\section*{Apparent activation energy of tunnelling through a shrinking barrier}

\subsection*{Premises and notation}

I consider electrons that tunnel from the conduction band of a semiconductor into a gate oxide, through a barrier whose height falls as the temperature rises. I want the activation energy that an Arrhenius plot assigns to their current. The elementary charge is $q>0$, Boltzmann's constant is $k$, the absolute temperature is $T$, and the magnitude of the current density is $J$. The letter $E$ without a subscript is the magnitude of the electric field in the oxide; with a subscript it denotes an energy. My model has four premises.

\begin{enumerate}
\item The interface is the plane $z=0$, and the oxide fills $0<z<t_{\mathrm{ox}}$. The field is uniform and pulls electrons towards the gate. The oxide contains neither traps nor charge, and I include no image force.

\item The emitter is an ideal Fermi gas in equilibrium, in one isotropic, spin-degenerate parabolic band of mass $m_s$. I measure energies from its Fermi level and put the band bottom at $-\zeta$, with $\zeta>0$. An electron has the energy $\varepsilon+\varepsilon_\perp$, where $\varepsilon_\perp\ge0$ is the kinetic energy parallel to the interface and $\varepsilon\ge-\zeta$ is the remainder, which I call the normal energy.

\item Tunnelling is elastic, and I take the transmission $D$ to depend on $\varepsilon$ and not on $\varepsilon_\perp$. I use the WKB formula with unit prefactor and a parabolic oxide band of mass $m_{\mathrm{ox}}$. No electrons flow back from the gate.

\item The barrier height $\phi$ is the energy of the oxide conduction-band edge at $z=0$, measured from the Fermi level. Over the temperatures considered it is positive and follows
\begin{equation}
\phi(T)=\phi_0-\alpha T,\qquad \alpha>0.
\label{eq:phi}
\end{equation}
The parameters $\phi_0$, $\alpha$, $\zeta$, $m_s$ and $m_{\mathrm{ox}}$ do not depend on temperature or field.
\end{enumerate}

I define the local Arrhenius energy as the negative slope of $\ln J$ against $1/kT$ at fixed oxide field:
\begin{equation}
E_a=-\left(\frac{\partial\ln J}{\partial(1/kT)}\right)_{E}
=kT^2\left(\frac{\partial\ln J}{\partial T}\right)_{E}.
\label{eq:def}
\end{equation}
For a thermally activated current $J=J_*\exp(-\Delta/kT)$, with $J_*$ and $\Delta$ independent of $T$, this definition returns $E_a=\Delta$ at every temperature. Because it is a logarithmic derivative, each factor of $J$ contributes one additive term to $E_a$.

\subsection*{Problem 1. The barrier exponent}

Find the transmission of an electron of normal energy $\varepsilon$, and the energy interval over which it changes by a factor $e$ near the Fermi level.

\paragraph{Solution.}
The oxide band edge lies at $\phi-qEz$. An electron with $\varepsilon<\phi$ meets a barrier of height $W=\phi-\varepsilon$ and reaches the oxide band at the turning point $z_t=W/qE$. I require
\begin{equation}
\phi+\zeta<qEt_{\mathrm{ox}},
\label{eq:tri}
\end{equation}
so that the turning point lies inside the oxide for every electron of the band and the barrier is triangular. With the substitution $w=W-qEz$ the WKB integral becomes
\begin{equation}
-\ln D=\frac{2}{\hbar}\int_0^{z_t}\sqrt{2m_{\mathrm{ox}}(W-qEz)}\,dz
=\frac{2\sqrt{2m_{\mathrm{ox}}}}{\hbar qE}\int_0^W\sqrt{w}\,dw .
\end{equation}
The last integral is $\tfrac23W^{3/2}$, and therefore
\begin{equation}
D(\varepsilon)=\exp\left(-\frac{bW^{3/2}}{E}\right),\qquad
b=\frac{4\sqrt{2m_{\mathrm{ox}}}}{3q\hbar}.
\label{eq:D}
\end{equation}
Above the barrier I set $D=1$, which Eq.~\eqref{eq:D} covers if I read $W$ as $\max(\phi-\varepsilon,0)$.

I name the exponent at the Fermi level $S$, and the reciprocal of the slope of $\ln D$ there $d$:
\begin{equation}
S=\frac{b\phi^{3/2}}{E},\qquad
d=\frac{2E}{3b\sqrt{\phi}}=\frac{2\phi}{3S}
=\frac{q\hbar E}{2\sqrt{2m_{\mathrm{ox}}\phi}}.
\label{eq:Sd}
\end{equation}
Expanding $S(1-\varepsilon/\phi)^{3/2}$ in $\varepsilon$ gives
\begin{equation}
\ln D=-S+\frac{\varepsilon}{d}-\frac{\varepsilon^2}{4d\phi}+\dots
\label{eq:expand}
\end{equation}
The interval I was looking for is $d$. At $|\varepsilon|=d$ the linear term has magnitude 1 and the quadratic term has magnitude $d/4\phi=1/(6S)$. Since $D$ depends on $\phi$ and $\varepsilon$ through their difference, lowering the barrier by a given amount has the same effect on the transmission as raising the electron by that amount.

\subsection*{Problem 2. The current from a cold Fermi sea}

Write the current as an integral over the normal energy. Evaluate it for a step-like occupation, with $S\gg1$ and $\zeta\gg d$.

\paragraph{Solution.}
I sum charge times normal velocity times transmission over the occupied states that move towards the oxide. With momentum $\mathbf p$, a factor 2 for spin and the Fermi function $f(\varepsilon)=1/(1+e^{\varepsilon/kT})$,
\begin{equation}
J=2q\int_{v_z>0}\frac{d^3p}{(2\pi\hbar)^3}\,v_z\,f(\varepsilon+\varepsilon_\perp)\,D(\varepsilon).
\end{equation}
In a parabolic band $v_z\,dp_z=d\varepsilon$, and the parallel momenta give $d^2p_\perp=2\pi m_s\,d\varepsilon_\perp$. The integral over $\varepsilon_\perp$ defines the supply function
\begin{equation}
N(\varepsilon)=\int_0^\infty f(\varepsilon+\varepsilon_\perp)\,d\varepsilon_\perp
=kT\ln\left(1+e^{-\varepsilon/kT}\right),
\label{eq:N}
\end{equation}
and the current is
\begin{equation}
J=\frac{qm_s}{2\pi^2\hbar^3}\int_{-\zeta}^{\infty}N(\varepsilon)\,D(\varepsilon)\,d\varepsilon .
\label{eq:J}
\end{equation}

Now I replace the Fermi function by a step, while keeping the temperature in $\phi(T)$. Then $N=-\varepsilon$ below the Fermi level and $N=0$ above it. For $S\gg1$ I keep the terms of Eq.~\eqref{eq:expand} up to the linear one, and the integral is
\begin{equation}
e^{-S}\int_{-\zeta}^{0}(-\varepsilon)\,e^{\varepsilon/d}\,d\varepsilon
=d^2e^{-S}\left[1-\left(1+\frac{\zeta}{d}\right)e^{-\zeta/d}\right].
\end{equation}
The bracket tends to 1 for $\zeta\gg d$. In that limit, with $d$ from Eq.~\eqref{eq:Sd}, I obtain the Fowler--Nordheim law
\begin{equation}
J_{\mathrm{FN}}=\frac{qm_s d^2}{2\pi^2\hbar^3}\,e^{-S}
=\frac{q^3}{16\pi^2\hbar}\,\frac{m_s}{m_{\mathrm{ox}}}\,\frac{E^2}{\phi}\,
\exp\left(-\frac{b\phi^{3/2}}{E}\right).
\label{eq:FN}
\end{equation}
No electron above the Fermi level contributes to this current. At fixed field, all of its temperature dependence enters through $\phi(T)$.

\subsection*{Problem 3. The apparent activation energy}

Apply the definition \eqref{eq:def} to $J_{\mathrm{FN}}$. Separate the contribution of the exponent from that of the prefactor, and express the former through the slope of a Fowler--Nordheim plot.

\paragraph{Solution.}
At fixed field, $\ln J_{\mathrm{FN}}$ is a constant plus $-S-\ln\phi$. From Eq.~\eqref{eq:phi}, $d\phi/dT=-\alpha$, so the exponent changes at the rate
\begin{equation}
-\left(\frac{\partial S}{\partial T}\right)_E
=-\frac{3b\sqrt{\phi}}{2E}\,\frac{d\phi}{dT}
=\frac{3b\alpha\sqrt{\phi}}{2E}=\frac{\alpha}{d}.
\label{eq:rate}
\end{equation}
Multiplying by $kT^2$ gives the local Arrhenius energy from the exponent:
\begin{equation}
\boxed{\;E_{\mathrm{exp}}=\frac32\,\frac{b\,\alpha\sqrt{\phi(T)}\;kT^2}{E}\;}
\label{eq:main}
\end{equation}
It is positive, so the current rises with temperature as an activated current does. Yet the model has no trap, and the occupation used in Eq.~\eqref{eq:FN} has no thermal tail. Boltzmann's constant appears in Eq.~\eqref{eq:main} because the definition \eqref{eq:def} puts it there. The derivation used the linear law \eqref{eq:phi}, a fixed field, and a factor $\exp(-b\phi^{3/2}/E)$ with constant $b$, so the result holds for this factor whatever multiplies it.

With Eq.~\eqref{eq:Sd} I can write the same result as
\begin{equation}
\frac{E_{\mathrm{exp}}}{kT}=\frac{\alpha T}{d}=\frac32\,S\,\frac{\alpha T}{\phi}.
\label{eq:forms}
\end{equation}
The apparent energy thus exceeds $kT$ when the barrier shift $\alpha T$ exceeds $d$. The second form shows that the relative shift $\alpha T/\phi$ is amplified by the factor $3S/2$.

The prefactor $1/\phi$ contributes
\begin{equation}
E_{\mathrm{pre}}=-kT^2\,\frac{d\ln\phi}{dT}=\frac{\alpha kT^2}{\phi},
\qquad
\frac{E_{\mathrm{pre}}}{E_{\mathrm{exp}}}=\frac{d}{\phi}=\frac{2}{3S}.
\label{eq:pre}
\end{equation}
Under the premise $S\gg1$ the exponent supplies the larger part of the sum.

By Eq.~\eqref{eq:FN}, a plot of $\ln(J_{\mathrm{FN}}/E^2)$ against $1/E$ at one temperature is a straight line of slope $-B$, with $B=b\phi^{3/2}$. Since $S=B/E$,
\begin{equation}
E_{\mathrm{exp}}=-\frac{kT^2}{E}\,\frac{dB}{dT}.
\label{eq:slope}
\end{equation}
The temperature dependence of this slope therefore fixes $E_{\mathrm{exp}}$ without separate knowledge of $m_{\mathrm{ox}}$, $\phi_0$ and $\alpha$.

\subsection*{Problem 4. The thermal tail of the occupation}

Restore the Fermi function, keeping the linearised exponent and the limit of a deep band. Find the additional term in $E_a$, and the value of $\alpha$ above which $E_{\mathrm{exp}}$ exceeds it.

\paragraph{Solution.}
I put $D=e^{-S}e^{\varepsilon/d}$ at all energies and extend the integral in Eq.~\eqref{eq:J} to $-\infty$. At large positive $\varepsilon$ the supply falls as $e^{-\varepsilon/kT}$, so convergence requires $kT<d$. Under this condition the boundary terms of an integration by parts vanish. With $dN/d\varepsilon=-f$ and the substitution $y=e^{\varepsilon/kT}$,
\begin{equation}
\int_{-\infty}^{\infty}N e^{\varepsilon/d}\,d\varepsilon
=d\int_{-\infty}^{\infty}f e^{\varepsilon/d}\,d\varepsilon
=kTd\int_0^\infty\frac{y^{kT/d-1}}{1+y}\,dy .
\end{equation}
The last integral is Euler's beta integral, equal to $\pi/\sin(\pi kT/d)$. The current becomes
\begin{equation}
J=J_{\mathrm{FN}}\,\frac{x}{\sin x},\qquad x=\frac{\pi kT}{d}<\pi .
\label{eq:warm}
\end{equation}

The variable $x$ depends on temperature directly and through $d$. At fixed field $x\propto T\sqrt{\phi}$, so
\begin{equation}
\frac{\partial\ln x}{\partial\ln T}=1-\frac{\alpha T}{2\phi},
\qquad
\frac{d\ln(x/\sin x)}{d\ln x}=1-x\cot x\equiv g .
\end{equation}
The function $g$ is positive for $0<x<\pi$: below $\pi/2$ because $\tan x>x$, and from $\pi/2$ on because $\cot x\le0$. The chain rule gives the additional term and the total,
\begin{equation}
E_{\mathrm{tail}}=kT\,g\left(1-\frac{\alpha T}{2\phi}\right),
\qquad
E_a=E_{\mathrm{exp}}+E_{\mathrm{pre}}+E_{\mathrm{tail}}.
\label{eq:total}
\end{equation}
As $\alpha\to0$ the first two terms vanish and $E_a$ tends to $kTg$, which for small $x$ is $kTx^2/3=\pi^2(kT)^3/3d^2$. A constant barrier thus has a positive Arrhenius energy of its own.

To compare the two mechanisms I vary $\alpha$ while holding $T$, $E$ and the value of $\phi$ at that temperature fixed, which also fixes $S$, $d$ and $g$. The condition $E_{\mathrm{exp}}=E_{\mathrm{tail}}$ reads $\alpha T/d=g(1-\alpha T/2\phi)$. It is linear in $\alpha$, and with $d/2\phi=1/(3S)$ its solution is
\begin{equation}
\alpha_*=\frac{gd}{T\,[1+g/(3S)]}.
\label{eq:cross}
\end{equation}
The left side of the condition grows with $\alpha$ and the right side falls, so $E_{\mathrm{exp}}>E_{\mathrm{tail}}$ for $\alpha>\alpha_*$.

\subsection*{Problem 5. A band of finite depth, without linearisation}

Drop the premises $S\gg1$, $\zeta\gg d$ and $kT<d$ from the evaluation of Eq.~\eqref{eq:J}, keeping the transmission \eqref{eq:D}. Find what replaces Eq.~\eqref{eq:main}, and recover Eq.~\eqref{eq:pre} from it.

\paragraph{Solution.}
I define the average of a function $A(\varepsilon)$ over the transmitted electrons as
\begin{equation}
\langle A\rangle=\frac{\int_{-\zeta}^\infty A\,N D\,d\varepsilon}{\int_{-\zeta}^\infty N D\,d\varepsilon}.
\end{equation}
The limits do not depend on temperature, so I differentiate Eq.~\eqref{eq:J} under the integral sign and find that $\partial\ln J/\partial T$ is the average of $\partial\ln D/\partial T+\partial\ln N/\partial T$. At fixed $\varepsilon$ and $E$, Eqs.~\eqref{eq:D} and \eqref{eq:N} give
\begin{equation}
\frac{\partial\ln D}{\partial T}=\frac{3b\alpha\sqrt{W}}{2E},
\qquad
T\,\frac{\partial N}{\partial T}=N+\varepsilon f .
\end{equation}
The first relation also holds above the barrier, where $W=0$ and $D=1$. The Arrhenius energy splits into a barrier term and a supply term:
\begin{equation}
E_a=E_{\mathrm{bar}}+E_{\mathrm{sup}},\qquad
E_{\mathrm{bar}}=E_{\mathrm{exp}}\,\frac{\langle\sqrt{W}\rangle}{\sqrt{\phi}},\qquad
E_{\mathrm{sup}}=kT\left\langle1+\frac{\varepsilon f}{N}\right\rangle .
\label{eq:split}
\end{equation}
The barrier term is Eq.~\eqref{eq:main} with $\sqrt{\phi}$ replaced by the mean square root of the barrier that the transmitted electrons meet. The depth of the band enters it through this average.

The supply term measures thermal activation. For $\varepsilon\gg kT$ I have $N\simeq kTf$, and the quantity $kT(1+\varepsilon f/N)$ tends to $\varepsilon+kT$. This is the normal energy above the Fermi level plus the mean parallel energy $kT$ of such electrons. For $\varepsilon\ll-kT$ I have $N\simeq-\varepsilon$ and $f\simeq1$, and the same quantity tends to zero.

For the cold, deep band of Problem 2 the weight is proportional to $(-\varepsilon)e^{\varepsilon/d}$ on $\varepsilon<0$, which gives $\langle\varepsilon\rangle=-2d$. To first order in $\varepsilon/\phi$,
\begin{equation}
\frac{\langle\sqrt{W}\rangle}{\sqrt{\phi}}\simeq1-\frac{\langle\varepsilon\rangle}{2\phi}=1+\frac{d}{\phi}.
\end{equation}
Hence $E_{\mathrm{bar}}\simeq E_{\mathrm{exp}}+E_{\mathrm{pre}}$, in agreement with Eq.~\eqref{eq:pre}. The prefactor term arises because the mean normal energy of the transmitted electrons lies $2d$ below the Fermi level.

\subsection*{Problem 6. Two temperatures and an extrapolated lifetime}

Keep the factor $e^{-S}$ as the whole temperature dependence of the current. Find how the apparent energy scales with field and temperature, and what energy a straight line through two temperatures $T_1<T_2$ yields. Then find the error made when this line is used to extrapolate the oxide lifetime to a use temperature $T_u<T_1$ at the same field.

\paragraph{Solution.}
The logarithmic derivatives of Eq.~\eqref{eq:main} are
\begin{equation}
\frac{\partial\ln E_{\mathrm{exp}}}{\partial\ln E}=-1,
\qquad
\frac{\partial\ln E_{\mathrm{exp}}}{\partial\ln T}=2-\frac{\alpha T}{2\phi}.
\label{eq:scale}
\end{equation}
The product $E\,E_{\mathrm{exp}}$ is independent of field, and $E_{\mathrm{exp}}$ grows with temperature when $\alpha T<4\phi$, which I assume from $T_u$ to $T_2$. This growth distinguishes it from the constant $\Delta$ of an activated current.

The straight line through the two points of the Arrhenius plot has the energy
\begin{equation}
E_{12}=\frac{kT_1T_2}{T_2-T_1}\,\ln\frac{J(T_2)}{J(T_1)}.
\label{eq:chord}
\end{equation}
I write $\phi_i=\phi(T_i)$. The logarithm is $b(\phi_1^{3/2}-\phi_2^{3/2})/E$, and $T_2-T_1=(\phi_1-\phi_2)/\alpha$. Cancelling the common factor $\sqrt{\phi_1}-\sqrt{\phi_2}$ leaves
\begin{equation}
E_{12}=\frac{b\,\alpha\,kT_1T_2}{E}\;
\frac{\phi_1+\sqrt{\phi_1\phi_2}+\phi_2}{\sqrt{\phi_1}+\sqrt{\phi_2}}.
\label{eq:chordexp}
\end{equation}
For $T_2\to T_1$ the last fraction tends to $\tfrac32\sqrt{\phi_1}$, and I recover Eq.~\eqref{eq:main}.

For the lifetime I add one premise: the oxide breaks down when a fixed charge per area $Q_{\mathrm{BD}}$ has passed, with $Q_{\mathrm{BD}}$ independent of temperature and $J$ constant in time. Then $t_{\mathrm{BD}}=Q_{\mathrm{BD}}/J$, and the failure rate $1/t_{\mathrm{BD}}$ has the same Arrhenius energy as the current. The line extrapolated to $T_u$ predicts a lifetime $t_A$ that differs from the model's by the factor
\begin{equation}
R=\frac{t_A}{t_{\mathrm{BD}}(T_u)}
=\frac{J(T_u)}{J(T_1)}\,
\exp\left[\frac{E_{12}}{k}\left(\frac1{T_u}-\frac1{T_1}\right)\right].
\label{eq:R}
\end{equation}
The sign of the error follows from the curvature of the Arrhenius plot,
\begin{equation}
\frac{\partial^2\ln J}{\partial(1/kT)^2}=kT^2\,\frac{\partial E_{\mathrm{exp}}}{\partial T}>0 .
\end{equation}
A strictly convex function lies above the extension of any of its chords. The extrapolated current is therefore too low and the extrapolated lifetime too long: $R>1$.

For a closed form I linearise the exponent in temperature about $T_u$. By Eq.~\eqref{eq:rate}, $\ln J$ is then a constant plus $\alpha T/d$, with $d$ taken at $T_u$. Equation~\eqref{eq:chord} gives $E_{12}=\alpha kT_1T_2/d$, and Eq.~\eqref{eq:R} becomes
\begin{equation}
\ln R\simeq\frac{\alpha}{d}\left[T_u-T_1+\frac{T_2(T_1-T_u)}{T_u}\right]
=\frac{\alpha}{d}\,\frac{(T_1-T_u)(T_2-T_u)}{T_u}.
\label{eq:Rlin}
\end{equation}

\subsection*{Problem 7. A model 4H-SiC/SiO$_2$ interface at 300 K and 9 MV/cm}

Electrons tunnel from 4H-SiC into SiO$_2$ at $T=300$ K and $E=9$ MV/cm. Take as assumed model parameters $\phi_0=2.8$ eV, $\alpha=0.5$ meV/K, $m_{\mathrm{ox}}=0.4\,m_e$, $m_s=0.4\,m_e$ and $t_{\mathrm{ox}}=50$ nm, where $m_e$ is the free-electron mass. For a band of finite depth, assume $\zeta=0.3$ eV or $\zeta=0.1$ eV. The band gap of 4H-SiC is $E_g=3.26$ eV (compiled value, Deguchi 2016, temperature not stated).

(a) Check the premises. (b) Find the apparent activation energy and its parts. (c) Find what a line through $T_1=400$ K and $T_2=500$ K predicts at 300 K. (d) Repeat (b) for the bands of finite depth.

\paragraph{Solution.}
All the results below rest on the assumed parameters and belong to the model.

(a) At 300 K the barrier is $\phi=2.65$ eV, and the Fowler--Nordheim slope is $B=186$ MV/cm. Equations~\eqref{eq:Sd} and \eqref{eq:warm} give
\begin{equation}
S=20.7,\qquad d=85.3\ \mathrm{meV},\qquad x=0.952.
\end{equation}
The thermal energy $kT=25.9$ meV is below $d$, as Problem 4 requires. The quadratic term of Eq.~\eqref{eq:expand} at $|\varepsilon|=d$ is 0.80 per cent of the linear one. An electron at the Fermi level tunnels over 2.94 nm. The drop across the oxide is $qEt_{\mathrm{ox}}=45$ eV, which satisfies Eq.~\eqref{eq:tri} for both band depths.

In the same barrier model, an electron at the valence-band edge meets the height $W=\phi+\zeta+E_g$. For the shallower band this is 6.01 eV, and the barrier is still triangular. Its exponent is 70.7, against 20.7 at the Fermi level, and I keep the conduction band as the emitter.

(b) The barrier shift is $\alpha T=150$ meV, which is 5.66 per cent of $\phi$ and 1.76 times $d$. Equation~\eqref{eq:main} gives
\begin{equation}
E_{\mathrm{exp}}=\frac32\,\frac{b\,\alpha\sqrt{\phi}\;kT^2}{E}=45.5\ \mathrm{meV},
\end{equation}
which exceeds $kT$. It corresponds to a rise of the factor $e^{-S}$ by 0.586 per cent per kelvin. At the same temperature and the lower field of 6 MV/cm, the scaling \eqref{eq:scale} raises it to 68.2 meV.

The cold current \eqref{eq:FN} is 47.9 mA/cm$^2$, and the thermal factor $x/\sin x=1.17$ raises it to 55.9 mA/cm$^2$. The condition $x<\pi$ holds up to $T_2$, where $x=1.56$, so I can evaluate Eq.~\eqref{eq:total} at all three temperatures. At 9 MV/cm I find the following values, with the four Arrhenius energies in meV.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $\phi$ (eV) & $E_{\mathrm{exp}}$ & $E_{\mathrm{pre}}$ & $E_{\mathrm{tail}}$ & $E_a$ \\
\hline
300 & 2.65 & 45.5 & 1.5 & 8.1 & 55.0 \\
400 & 2.60 & 80.0 & 2.7 & 19.6 & 102.3 \\
500 & 2.55 & 123.9 & 4.2 & 40.1 & 168.1 \\
\hline
\end{tabular}
\end{center}

The exponent gives the largest term in each row. At 300 K it supplies 83 per cent of $E_a$. By Eq.~\eqref{eq:cross}, at the same barrier height it exceeds the tail term for any $\alpha$ above $\alpha_*=0.091$ meV/K.

The Arrhenius energy $E_a$ of Eq.~\eqref{eq:total} and its three terms are plotted against temperature at $E=9$ MV/cm, with $\phi_0=2.8$ eV, $\alpha=0.5$ meV/K and $m_{\mathrm{ox}}=0.4\,m_e$ held fixed. An activated current would give a horizontal line, whereas the total here rises from 55.0 meV at 300 K to 168 meV at 500 K. The exponent supplies the largest term over the whole range, and this term crosses $kT$ where the barrier shift $\alpha T$ equals $d$.

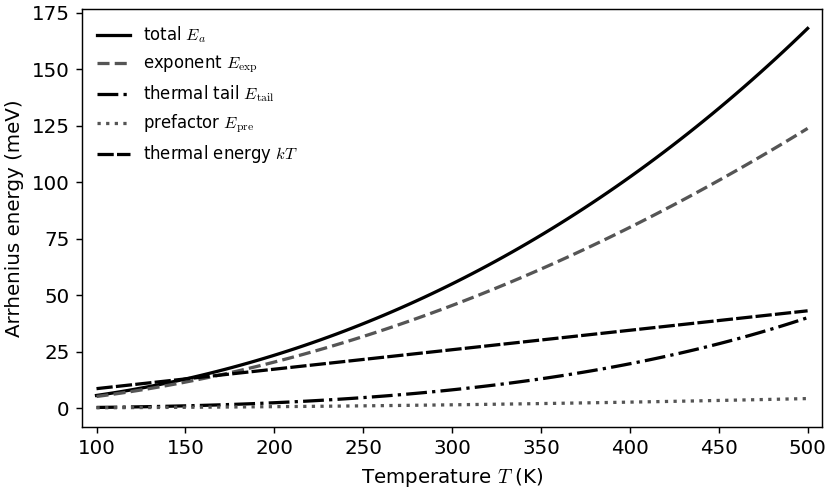

(c) The condition $\alpha T<4\phi$ holds up to $T_2$. For the factor $e^{-S}$, Eq.~\eqref{eq:chordexp} gives $E_{12}=99.6$ meV, which is 2.19 times the local value at 300 K. With $T_u=300$ K, Eq.~\eqref{eq:R} gives $R=1.46$, and the linearised form \eqref{eq:Rlin} gives 1.48. When I insert the current \eqref{eq:warm}, with its prefactor and thermal tail, into Eqs.~\eqref{eq:chord} and \eqref{eq:R}, I obtain $E_{12}=131$ meV and $R=1.72$. In each case the straight line overestimates the lifetime at 300 K.

(d) The two band depths correspond to $\zeta/d=3.52$ and $\zeta/d=1.17$. I evaluate the averages in Eq.~\eqref{eq:split} by numerical integration at 300 K and 9 MV/cm, with the transmission \eqref{eq:D} and the supply \eqref{eq:N}. The Arrhenius energies are again in meV.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\zeta$ (eV) & $\langle\sqrt{W}\rangle/\sqrt{\phi}$ & $E_{\mathrm{bar}}$ & $E_{\mathrm{sup}}$ & $E_a$ \\
\hline
0.3 & 1.020 & 46.4 & 9.6 & 55.9 \\
0.1 & 1.006 & 45.7 & 19.5 & 65.2 \\
\hline
\end{tabular}
\end{center}

The supply term grows by a factor of 2.0 from the deeper band to the shallower one. The barrier term is the larger of the two terms for both depths, and it stays within 3 per cent of Eq.~\eqref{eq:main}. For this model of the 4H-SiC/SiO$_2$ interface at 300 K and 9 MV/cm, the shrinking barrier thus contributes an apparent activation energy of 45.5 meV through the tunnelling exponent, although no trap is thermally activated.